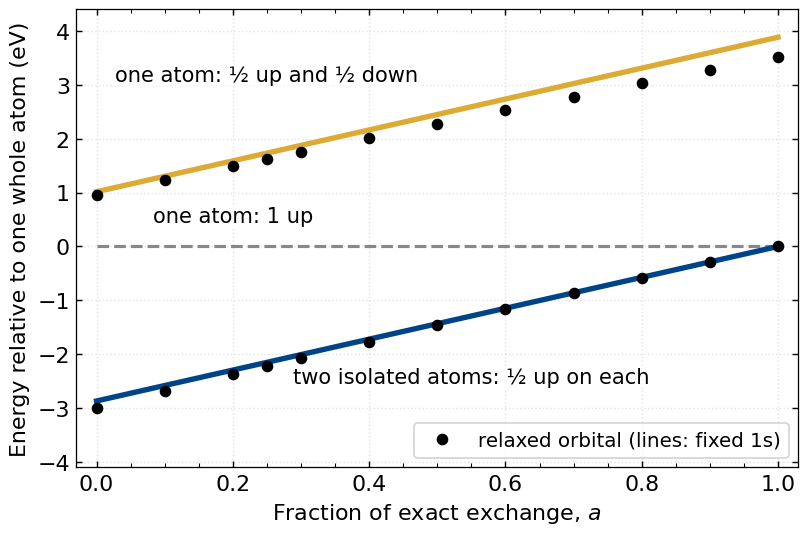

**Exercise**

The figure shows energies of hydrogen with fractional numbers of spin-up and spin-down electrons, calculated with a hybrid density functional. A fraction $a$ of its exchange is exact and the rest is B88. LYP correlation is included in full at every $a$. Both spins share one spherical orbital: the exact hydrogen 1s orbital for the lines, the orbital of lowest energy in each state for the points.

Half an electron on each of two isolated atoms represents fully stretched H₂⁺. An atom with half an electron of each spin represents one side of fully stretched singlet H₂. In exact theory, all three states in the figure have the same energy.

You may use:

- the self-repulsion integral of the 1s density, $J=\tfrac58$ hartree $=17.01$ eV; a density holding $n$ electrons in this orbital has Hartree energy $\tfrac12n^2J$;
- exchange, exact or B88, is a sum of separate spin-up and spin-down terms;
- LYP correlation is zero when only one spin is present.

(a) Estimate the LYP correlation energy $E_c$ of the half-up, half-down atom in the 1s orbital.

(b) What fraction of the correlation energy required by exact theory is this?

(c) Repeat the estimate in (a) with the black points at $a=0$ and at $a=1$. Explain what the two results mean, and support your explanation at $a=1$ with a calculation.

**Solution**

**(a)** Compare the yellow and blue states at the same $a$. Both contain half an up electron and another half electron, in orbitals of the same shape. Their one-electron energies are therefore equal. So are their exchange energies, since each state has two half-filled spin channels, whether these sit on one atom or two.

The Hartree energies differ. One atom holding a whole electron has $\tfrac12J$; two atoms holding half an electron each have $2\times\tfrac18J=\tfrac14J$. Only the yellow state has correlation energy, so the vertical gap between the lines is

$$G=\tfrac14J+E_c .$$

The lines are parallel, so any $a$ will do. The right edge is convenient because the blue line ends at zero there. The yellow line ends near 3.9 eV, giving

$$E_c\approx3.9-4.25=-0.35\ \text{eV}.$$

A reading error of 0.1 eV passes straight into the result, so $E_c$ lies between about $-0.25$ and $-0.45$ eV.

**(b)** In exact theory the gap must vanish, which requires $E_c=-\tfrac14J=-4.25$ eV. LYP supplies about $0.35/4.25\approx8\%$ of this; the reading error allows roughly 6 to 11%.

The missing correlation has a simple meaning. The real atom is sometimes up and sometimes down, but never holds both electrons. The Hartree term still charges $\tfrac14J$ for their meeting, and correlation has to remove that charge.

**(c)** At $a=0$ the points are about 3.95 eV apart, which would give $E_c\approx-0.3$ eV. At $a=1$ they are about 3.5 eV apart, which would give $-0.75$ eV. This is not a correlation energy that has more than doubled. The subtraction in (a) needs the same orbital in both states, and the points do not provide it.

At $a=1$ the lower point stays on its line: exact exchange cancels the self-repulsion of a single spin, so the 1s orbital is already the best one. In the upper state, half an up electron still repels half a down electron, and the orbital can lower its energy by spreading out.

To estimate the gain, use an orbital proportional to $e^{-\zeta r}$, with $r$ in bohr, and leave out correlation. Kinetic energy, nuclear attraction and the remaining repulsion $\tfrac14J$ give, in hartree,

$$E(\zeta)=\tfrac12\zeta^2-\zeta+\tfrac5{32}\zeta .$$

The minimum is at $\zeta=\tfrac{27}{32}$, a more extended orbital than 1s with $\zeta=1$. The energy falls by

$$\tfrac12\left(\tfrac5{32}\right)^2=0.0122\ \text{hartree}=0.33\ \text{eV}.$$

Compare this with the drop from the end of the yellow line to the last upper point. Orbital expansion accounts for most of it, and so for most of the apparent extra correlation.